Diffusion tail of the hole current after an ion strike: a model with two Gaussians

An ion leaves excess holes in the field-free n-type substrate below a p+ region. They diffuse to the junction and produce a current that outlasts the strike. Two Gaussians in one coordinate are enough to derive this current in closed form, both for a point charge and for a long track.

Premises and conventions

The depth x is counted downward from the substrate-side edge of the depletion region, which is the plane x = 0. The junction is wide: it covers the whole plane. The holes diffuse with a constant coefficient D, without an electric field and without recombination. The strike is instantaneous at t = 0.

Let λ(x,t) be the excess hole charge per unit depth, summed over the lateral directions. "Excess" means relative to the steady distribution before the strike. The junction removes every hole that arrives, so λ(0,t) = 0. The current i(t) is the rate at which excess hole charge reaches the plane, and it is positive for holes entering the p+ region. Charge created inside the depletion region is not part of the model. Hence

∂λ/∂t = D ∂²λ/∂x²,  i(t) = D ∂λ/∂x at x = 0.

The two basis functions

Place a charge Q at depth z. In an unbounded substrate it would spread as the Gaussian

g(x − z,t) = exp(−(x − z)²/(4Dt)) / √(4πDt)

multiplied by Q. This function is positive at x = 0, so by itself it violates the boundary condition. A second Gaussian of weight −1, centred at −z, has the same magnitude at x = 0 and cancels it at every time:

λ(x,t) = Q [g(x − z,t) − g(x + z,t)].

Both terms obey the diffusion equation. The second one starts outside the substrate, so it leaves the initial charge at x > 0 unchanged. The pair therefore solves the stated problem.

Current from a point charge

At x = 0 the two Gaussians have equal slopes after the minus sign is included. Each contributes z/(2Dt) · exp(−z²/(4Dt))/√(4πDt) per unit charge. Multiplying their sum by QD gives

i_Q(t) = Q z / (t √(4πDt)) · exp(−z²/(4Dt)).

To find the peak, take the logarithmic derivative:

d(ln i_Q)/dt = −3/(2t) + z²/(4Dt²).

It is positive before and negative after

t_peak = z²/(6D).

Inserting this time gives the peak height

i_peak = 3 √(6/π) e^(−3/2) · QD/z² = 0.925 · QD/z².

Doubling the depth thus delays the peak by a factor of 4 and lowers it by the same factor.

The charge collected up to time t is Q erfc(z/√(4Dt)), as differentiation confirms. At the peak the collected fraction is erfc(√(3/2)) = 0.0833. The remaining fraction, 0.917, arrives after the peak. As t → ∞ the collected fraction tends to 1, because the model has no recombination.

Current from a long track

A track normal to the junction, starting at x = 0 and carrying charge q_l per unit length, is a stack of point charges q_l dz. The diffusion equation is linear, so their currents add. For an infinitely long track,

i(t) = q_l / (t √(4πDt)) · ∫₀^∞ z exp(−z²/(4Dt)) dz.

The integral equals 2Dt, and therefore

i(t) = q_l √(D/(πt)).

The sum has no peak, although each of its parts has one. At time t the largest contribution per unit length comes from depth √(2Dt), which grows with time: deeper slices take over as shallower ones are drained. Up to time t the junction has collected 2q_l √(Dt/π), the charge originally held by a track length of 2√(Dt/π).

A track of finite length

Ending the integral at depth L gives

i_L(t) = q_l √(D/(πt)) · [1 − exp(−L²/(4Dt))].

The exponential is the relative shortfall from the long-track law. It stays at or below a chosen value δ, with 0 < δ < 1, as long as

t ≤ L²/(4D ln(1/δ)).

For t much larger than L²/(4D), the bracket approaches L²/(4Dt). The current then falls as t^(−3/2), with the same leading term as a point charge Q = q_l L at depth L/2. The late tail thus depends on the total charge and its mean depth.

Numbers for a model substrate

Take an assumed hole diffusion coefficient D = 10 cm²/s, an assumed line charge density q_l = 5 fC/µm and an assumed track length L = 20 µm. The track holds 100 fC. For comparison, put the same charge at the single depth z = L/2 = 10 µm.

The point charge gives its largest current at t_peak = 16.7 ns, with a height of 0.925 µA. For δ = 0.01, the long-track law holds for the finite track up to t = 21.7 ns.

The currents at five chosen times are:

t (ns) | long track (µA) | finite track (µA) | point charge (µA)
4 | 1.41 | 1.41 | 0.0681
16 | 0.705 | 0.704 | 0.924
64 | 0.353 | 0.279 | 0.373
256 | 0.176 | 0.0570 | 0.0625
1024 | 0.0882 | 0.00820 | 0.00840

Each row is four times later than the one above, so the long-track current halves from row to row. The finite track departs from this law once its lower end matters. In the last row the point-charge current differs from the finite-track current by 2.4 percent of the latter, while the long-track formula gives 10.7 times the finite-track current.

The finite-track current first follows the straight line of the long track, then bends away from it and approaches the falling side of the point-charge peak. The three currents are plotted against time on logarithmic axes for D = 10 cm²/s, q_l = 5 fC/µm and L = 20 µm, with the point charge q_l L at depth L/2. The vertical line at 21.7 ns marks where the finite track falls short of the long-track law by the fraction δ = 0.01.

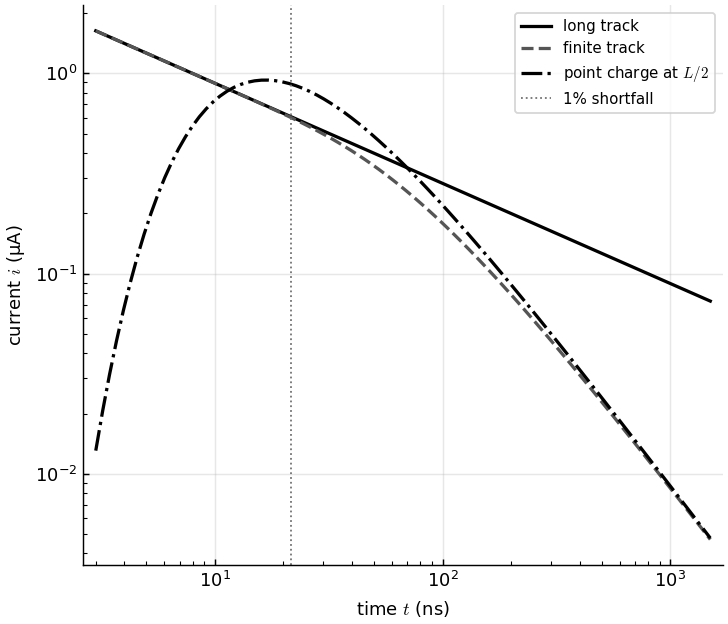

Comparison with the three-dimensional statement

In three dimensions, a point charge also spreads along the lateral coordinates y₁ and y₂. Its density is

Q g(y₁,t) g(y₂,t) [g(x − z,t) − g(x + z,t)],

with y₁ and y₂ measured from the strike. This product satisfies the three-dimensional diffusion equation and vanishes on the whole plane x = 0. The total current is the flux integrated over that plane. Each lateral Gaussian integrates to 1, which leaves the current i_Q(t) derived above.

The one-dimensional model therefore reproduces the total current of the three-dimensional problem without approximation under the stated premises. For any initial charge per unit depth λ₀(z), the same argument gives

i(t) = ∫₀^∞ λ₀(z) · z / (t √(4πDt)) · exp(−z²/(4Dt)) dz.

A charge concentrated at one depth yields the peak at z²/(6D). A constant λ₀ = q_l yields the tail q_l √(D/(πt)). The two laws are the response of the same pair of Gaussians to two different depth profiles.